Critical frequency of the density tail in quantum hydrodynamics

1. Model and conventions

Hartree atomic units are used: ħ, the electron mass, the elementary charge and 4πε₀ equal 1. Lengths are in bohr, and frequencies are quoted as energies, with 1 hartree = 27.211 eV. A neutral jellium metal fills z < 0 and faces vacuum at z > 0. Unless stated otherwise, quantities depend on z and the time t, and a prime denotes ∂/∂z.

The kinetic energy functional is the Thomas–Fermi term plus λ times the von Weizsäcker term (1/8)∫|∇n|²/n d³r, with a constant weight λ > 0. The electrons form an undamped, irrotational fluid of density n and velocity S′, governed by

∂n/∂t + (nS′)′ = 0,   (1)

∂S/∂t + S′²/2 + V + Q = 0,   Q = −(λ/2)(√n)″/√n.   (2)

Here Q is the functional derivative of the weighted von Weizsäcker term. V is the electrostatic potential energy of an electron plus a local potential U(n), the sum of the Thomas–Fermi potential (3π²n)^(2/3)/2 and an exchange-correlation potential. Both U and n dU/dn are taken to vanish as n → 0.

In the ground state n = n₀(z), V = V₀(z) and S = −μt. The zero of energy is the vacuum level, and the chemical potential μ is negative, so that W = −μ is the work function. The exchange-correlation potential is otherwise left unspecified, and W and λ are treated as independent parameters.

A weak field normal to the surface, of frequency ω > 0, adds n₁(z)e^(−iωt) + c.c. to the density and V₁(z)e^(−iωt) + c.c. to V. The amplitudes n₁ and V₁ are the terms of first order in the field at fixed z. The local part of V₁ is (n₀ dU/dn)(n₁/n₀).

The tail is the outer region in which V₀, the coefficient n₀ dU/dn and the charge in Poisson's equation are set to zero. There V₁ = Fz + C, with constants F and C. All results below rest on this premise.

A response is called bound if the integral of |n₁|²/n₀ over the tail converges. In the open half-space, solutions for which n₁/√n₀ grows exponentially are excluded. A box is a hard wall at z = L, where the density vanishes. The wall is taken to be distant, meaning that components which decay exponentially towards it are set to zero there.

2. Statement

I. Ground state. The tail is n₀ ∝ e^(−κz), with

μ = −λκ²/8.   (3)

II. Critical frequency. The form of the induced density changes at

ω_c = √λ κ²/8 = W/√λ.   (4)

Suppose that the most slowly decaying free component of the tail has a nonzero amplitude. For ω < ω_c the response is bound, and at large z

n₁ ∝ e^(−sz),   s = (κ/2)[1 + √(1 − ω/ω_c)].   (5)

For ω > ω_c the tail oscillates. In a box it is the standing wave

n₁ ∝ e^(−κz/2) sin(kz + φ),   k = (κ/2)√(ω/ω_c − 1),   (6)

with a constant phase φ. The induced density still decays, but n₁/√n₀ does not, and the response is not bound.

III. Box dependence. Below ω_c the influence of the wall disappears as L → ∞. Above ω_c it is periodic in L with period π/k. If the metal fixes the phase of a free oscillation as a smooth function of ω, the eigenfrequencies above ω_c form a ladder whose spacing and drift are, to leading order in 1/L,

Δω = π√λ k/L,   dω/dL = −2(ω − ω_c)/L.   (7)

IV. Inversion. The decay constant κ and the wave number k at one frequency ω > ω_c determine the parameters uniquely:

√λ = 8ω/(4k² + κ²),   W = 8ω²κ²/(4k² + κ²)²,   ω_c = ωκ²/(4k² + κ²).   (8)

V. Errors. Let ε_X = dX/X be a small relative error of a quantity X, let ω be free of error, and put x = ω_c/ω. To first order,

ε_λ = −4x ε_κ − 4(1 − x) ε_k,   (9a)

ε_W = (2 − 4x) ε_κ − 4(1 − x) ε_k,   (9b)

ε_ωc = 2(1 − x)(ε_κ − ε_k).   (9c)

3. The inverse problem

The following values are made for the exercise. They stand for the output of a calculation on a jellium model of an aluminium surface whose λ and W are not disclosed. All positions lie in the tail, where the leading forms (5) and (6) are taken to hold. The errors are independent standard errors, and the frequencies and the planes z₁ and z₂ carry none.

Ground state. The density is 4.2 × 10⁻¹² bohr⁻³ at z₁ = 14 bohr and 3.0 × 10⁻¹⁶ bohr⁻³ at z₂ = 20 bohr. Each value has a relative standard error r_n = 0.05.

Run A, at ω_A = 10.0 eV. The induced density oscillates. It has zeros at z₃ = 15.2 bohr and z₄ = 35.0 bohr, with N = 4 intervals between successive zeros from one to the other. Each position has a standard error σ_z = 0.1 bohr.

Run B, at ω_B = 4.0 eV. The induced density decays without zeros, with a decay constant s = 1.27 ± 0.01 bohr⁻¹.

The unknowns are λ, W and ω_c with their errors. Run B serves as a test of the solution. The solution then decides whether the surface plasmon of the model lies above or below ω_c.

4. Proof of the tail laws

Wave equation. Put Ψ = √n exp(iS/√λ). Differentiation gives

[i√λ ∂Ψ/∂t + (λ/2)Ψ″ − VΨ]/Ψ = −[∂S/∂t + S′²/2 + V + Q] + i(√λ/(2n))[∂n/∂t + (nS′)′].

The real part vanishes by (2) and the imaginary part by (1). Where n > 0, the fluid equations are therefore equivalent to

i√λ ∂Ψ/∂t = −(λ/2)Ψ″ + VΨ.   (10)

This is a Schrödinger equation with √λ in the place of ħ.

Ground state. Insert Ψ = ψ₀ exp(−iμt/√λ), with ψ₀ = √n₀. In the tail, (10) becomes −(λ/2)ψ₀″ = μψ₀. For μ < 0 the decaying solution is ψ₀ ∝ e^(−κz/2), with λκ²/8 = −μ. This proves I.

Linearisation. Write

Ψ = exp(−iμt/√λ)[ψ₀ + u e^(−iωt) + w* e^(iωt)].

To first order, |Ψ|² gives n₁ = ψ₀(u + w). Collecting the terms in e^(−iωt), and the complex conjugates of the terms in e^(iωt), gives in the tail

−(λ/2)u″ − (μ + √λ ω)u = −(Fz + C)ψ₀,

−(λ/2)w″ − (μ − √λ ω)w = −(Fz + C)ψ₀.   (11)

Driven part. Since (zψ₀)″ = (κ²z/4 − κ)ψ₀, a particular solution of (11) is

u = [κF/(2ω²) + (Fz + C)/(√λ ω)]ψ₀,

w = [κF/(2ω²) − (Fz + C)/(√λ ω)]ψ₀.   (12)

It contributes κFn₀/ω² to n₁. This equals −(F/ω²)n₀′, a rigid displacement of the ground-state tail by F/ω², and it decays as e^(−κz).

Free part. By (3) and (4), 2|μ|/λ = κ²/4 and √λ ω/|μ| = ω/ω_c. The homogeneous solutions u_h and w_h of (11) thus obey

u_h″ = (κ²/4)(1 − ω/ω_c)u_h,   w_h″ = (κ²/4)(1 + ω/ω_c)w_h.   (13)

The coefficient in the second equation exceeds κ²/4 at every ω > 0. The admissible w_h therefore decays faster than ψ₀, and its contribution to n₁ decays faster than e^(−κz).

The coefficient in the first equation changes sign at ω_c. Below ω_c the admissible solution is u_h ∝ e^(−qz), with q = (κ/2)√(1 − ω/ω_c). It contributes a term e^(−sz) to n₁, with s = κ/2 + q. Because q < κ/2, this term outlasts both the driven part and the term from w_h, which proves (5). The integrand |n₁|²/n₀ = |u + w|² falls as e^(−2qz), so the response is bound.

At ω = ω_c, u_h is linear in z and is not square-integrable. Above ω_c it is a combination of e^(ikz) and e^(−ikz), with k as in (6), or equivalently

k² = 2(ω − ω_c)/√λ = 2ω/√λ − κ²/4.   (14)

A wall imposes u_h(L) = 0 and selects u_h ∝ sin k(L − z). Multiplication by ψ₀ gives (6), with zeros spaced by π/k. The integral of |u + w|² grows in proportion to the length of the tail. This proves II.

In the open half-space, the outgoing solution u_h = Be^(ikz) carries at large z the particle current nS′ = √λ Im(Ψ*Ψ′) = √λ k|B|². Hence ω_c is the threshold for electron emission in the model. By (4) it equals W for λ = 1 and exceeds W for λ < 1.

The exponents in fluid variables. For a free solution put n₁ = n₀η. The first-order change of Q in the tail is Q₁ = −(λ/4)(η″ − κη′). Eliminating S between the linearised forms of (1) and (2) gives ω²n₁ = −(n₀Q₁′)′. For n₁ ∝ e^(−sz) this becomes

ω² = (λ/4)s²(κ − s)².   (15)

The branch ω = (√λ/2)s(κ − s) is a parabola in s, with its maximum √λ κ²/8 at s = κ/2, which reproduces (4). Below the maximum its larger root is (5). Its smaller root makes n₁/√n₀ grow and is excluded. The two roots merge at ω_c and continue as κ/2 ± ik.

5. Proof of the box dependence

The wall acts on the metal through the logarithmic derivative u_h′/u_h at a fixed plane z₀ of the tail. Below ω_c the solution that vanishes at the wall is sinh q(L − z), so that

u_h′/u_h = −q coth q(L − z₀).

As L → ∞ this tends to −q, the value for the open half-space. Above ω_c the solution sin k(L − z) gives

u_h′/u_h = −k cot k(L − z₀).

This has period π/k in L, takes every real value in each period, and has no limit as L → ∞.

Now let the conditions on the metal side, together with the decay of w_h, fix the free oscillation up to a factor. Then u_h ∝ sin(kz + θ), where θ(ω) is independent of L and is taken to be smooth. The eigenfrequencies satisfy

k(ω)L + θ(ω) = mπ,   (16)

with integer m. From (14), dk/dω = 1/(√λ k). Raising m by 1 changes ω by π/(L dk/dω + dθ/dω), and differentiating (16) at fixed m gives dω/dL = −k/(L dk/dω + dθ/dω). At large L, where |dθ/dω| ≪ L dk/dω, the term proportional to L dominates both denominators. With √λ k² = 2(ω − ω_c), the two expressions reduce to (7), which proves III. The product of |dω/dL| and π/k equals Δω: moving the wall by one node spacing shifts the ladder by one rung.

6. Proof of the inversion and of the error law

By (3), the ground-state tail fixes the ratio W/λ = κ²/8 and leaves λ free. One wave number removes this freedom. Define D = k² + κ²/4. Equation (14) states that D = 2ω/√λ, so √λ = 2ω/D. Substitution in (3) and (4) gives W = ω²κ²/(2D²) and ω_c = ωκ²/(4D). These are the formulas (8). Any positive κ, k and ω yield one positive pair λ, W, and the resulting ω_c lies below ω, as (6) requires. This proves IV.

The fraction of D due to κ is κ²/(4D) = ω_c/ω = x, and the fraction due to k is 1 − x. Hence

dD/D = 2x ε_κ + 2(1 − x) ε_k.

Logarithmic differentiation of the three solutions gives ε_λ = −2 dD/D, ε_W = 2ε_κ − 2 dD/D and ε_ωc = 2ε_κ − dD/D. These are (9a) to (9c), which proves V.

Two consequences follow. A wrong length scale, which changes κ and k by the same relative amount ε, changes λ by −4ε and W by −2ε but cancels in ω_c. At ω = 2ω_c, where x = 1/2, the inferred W is insensitive to κ at first order.

Let r_X denote the relative standard error of X. For independent errors in κ and k, squaring and averaging (9a) to (9c) gives

r_λ² = 16x² r_κ² + 16(1 − x)² r_k²,

r_W² = (2 − 4x)² r_κ² + 16(1 − x)² r_k²,

r_ωc² = 4(1 − x)²(r_κ² + r_k²).   (17)

The inferred λ and W are correlated, because they come from the same two data. The average of the product of (9a) and (9b) is

Γ = 8x(2x − 1) r_κ² + 16(1 − x)² r_k².   (18)

Since ω_c = W/√λ, its error can also be written as r_ωc² = r_W² + r_λ²/4 − Γ.

7. Solution

Decay constant and wave number. Put Λ = ln[n₀(z₁)/n₀(z₂)]. The data give

κ = Λ/(z₂ − z₁) = 1.591 bohr⁻¹,   k = Nπ/(z₄ − z₃) = 0.635 bohr⁻¹.

The error of Λ is the difference of two independent relative errors, and the error of z₄ − z₃ is the difference of two independent position errors. Therefore

r_κ = √2 r_n/Λ = 0.0074,   r_k = √2 σ_z/(z₄ − z₃) = 0.0071.

Parameters. With ω = ω_A = 0.3675 hartree, (8) gives x = 0.611, and (8) and (17) give

λ = 0.504 ± 0.011,

W = 4.34 ± 0.05 eV,

ω_c = 6.11 ± 0.05 eV.

The weight λ = 1/2 lies within one standard error of the result. The relative errors are r_λ = 0.021, r_W = 0.012 and r_ωc = 0.0080, so the critical frequency is the best determined of the three. The correlation coefficient of λ and W is Γ/(r_λ r_W) = 0.74. Omitting Γ would overstate r_ωc as 0.016.

Test with run B. The frequency ω_B lies below the inferred ω_c, in agreement with the absence of zeros. The branch ω = (√λ/2)s(κ − s) of (15), combined with (4), gives a second estimate that does not use k:

ω_c = ω_B κ²/[4s(κ − s)].   (19)

Its logarithmic differential is 2ε_κ − ε_s − (κε_κ − sε_s)/(κ − s), which collects into

ε_ωc = G(ε_s − ε_κ),   G = (2s − κ)/(κ − s).   (20)

For ω_B → 0, (5) gives κ − s → κω_B/(4ω_c) and 2s − κ → κ. The amplification G then grows as 4ω_c/ω_B, so this inversion becomes ill-conditioned at low frequency.

The data give G = 2.95, compared with the factor 2(1 − x) = 0.778 of run A. With r_s = 0.0079, the result is

ω_c = 6.21 ± 0.20 eV.

Its error is more than three times that of run A.

The two estimates share κ, so their errors are not independent. Subtracting (9c) from (20) shows that the logarithm of their ratio has the variance

G² r_s² + [G + 2(1 − x)]² r_κ² + 4(1 − x)² r_k².

The logarithm of the ratio of the run B value to the run A value is 0.016, with a standard error of 0.037. One pair λ, W thus accounts for the tails on both sides of the threshold within the errors.

The frequency ω is varied in the figure, which shows the decay constant and the wave number of the induced tail from (5) and (6), with κ = 1.591 bohr⁻¹ and ω_c = 6.11 eV held fixed. The decay constant falls from κ to κ/2 at ω_c and stays there, while k rises from zero above the threshold. Run A lies on the curve of k by construction, whereas run B is a test: the curve gives s = 1.263 bohr⁻¹ at ω_B, against the given 1.27 ± 0.01 bohr⁻¹.

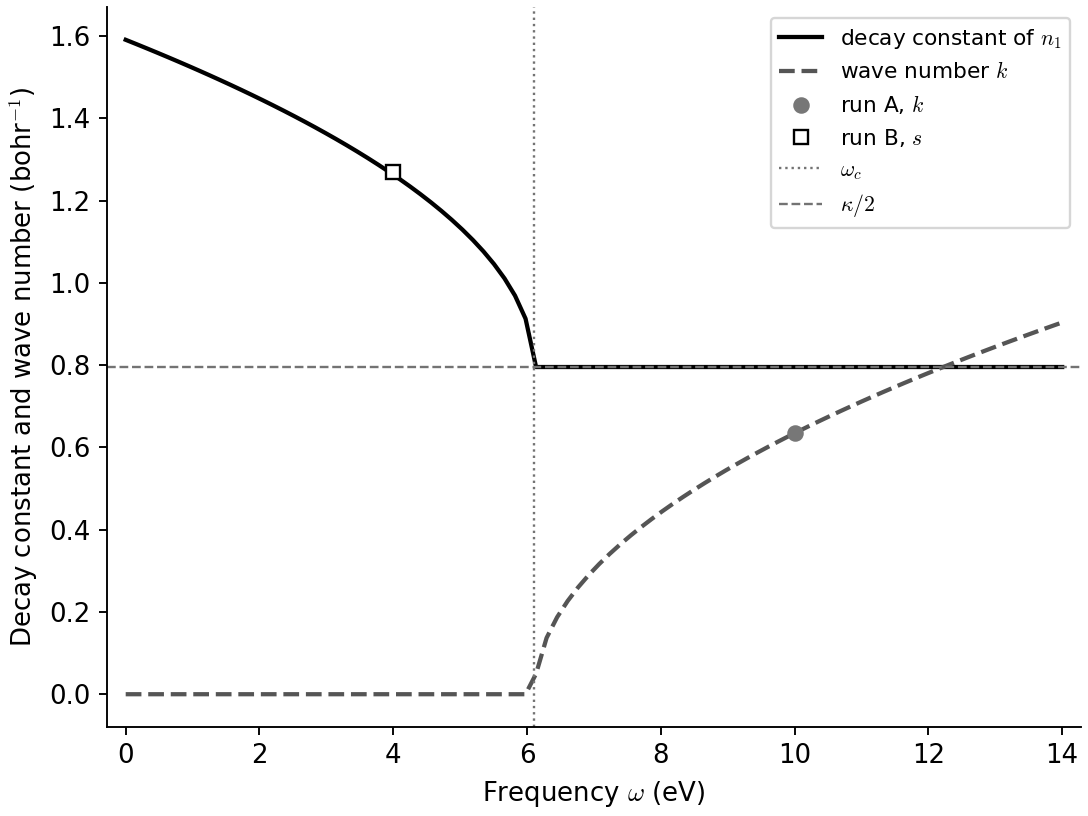

Inversion with a known work function. If W is supplied, (3) and (4) give the other parameters from the ground state:

λ = 8W/κ²,   ω_c = κ√(W/8).

The errors are ε_λ = ε_W − 2ε_κ and ε_ωc = ε_W/2 + ε_κ. The compiled work function of Al(100) is 4.31 eV (listed by Tran, 2019), which lies within one standard error of the W inferred above. Holding W at this value gives the model λ = 0.500 ± 0.007 and ω_c = 6.09 ± 0.05 eV.

8. The surface plasmon of the model

Let the jellium have an assumed Wigner–Seitz radius R = 2 bohr. Its bulk density is 3/(4πR³), and its plasma frequency is ω_p = √(3/R³) = 16.7 eV. In the nonretarded, long-wavelength limit, the surface plasmon lies where the Drude permittivity 1 − ω_p²/ω² equals −1:

ω_s = ω_p/√2 = 11.8 eV.

A surface plasmon varies along the surface with a wave number p. This adds λp²/2 to the operator acting on u in (11) and moves the threshold to ω_c + √λ p²/2, which tends to ω_c as p → 0. The long-wavelength comparison is therefore between ω_s and ω_c.

With the parameters from run A, ω_s/ω_c = 1.93. The surface plasmon of the model lies above the threshold. For the rest of this section, assume that its free component u_h has a nonzero amplitude. By II its tail then oscillates and is not bound. At the inferred ω_c, the inequality ω_s > ω_c holds for every assumed radius below [3/(2ω_c²)]^(1/3) = 3.10 bohr. Conversely, with W held at the compiled value and R as assumed, a bound tail with nonzero u_h at ω_s would require λ < (W/ω_s)² = 0.134, which is below the inferred weight.

The wave number k_s at ω_s follows from the data without passing through λ. With g = ω_s/ω_A, (14) gives

k_s² = g k² + (g − 1)κ²/4.

At fixed R its relative error is [g k² ε_k + (g − 1)(κ²/4) ε_κ]/k_s². The predicted spacing of the zeros is

π/k_s = 4.10 ± 0.02 bohr.

For a wall at L = 100 bohr, the leading terms (7), evaluated at ω_s, give a spacing of 0.46 eV and a downward drift of 0.11 eV per bohr of added vacuum. These values apply to box eigenfrequencies near ω_s on the condition that |dθ/dω| ≪ L dk/dω holds at the levels concerned and between them.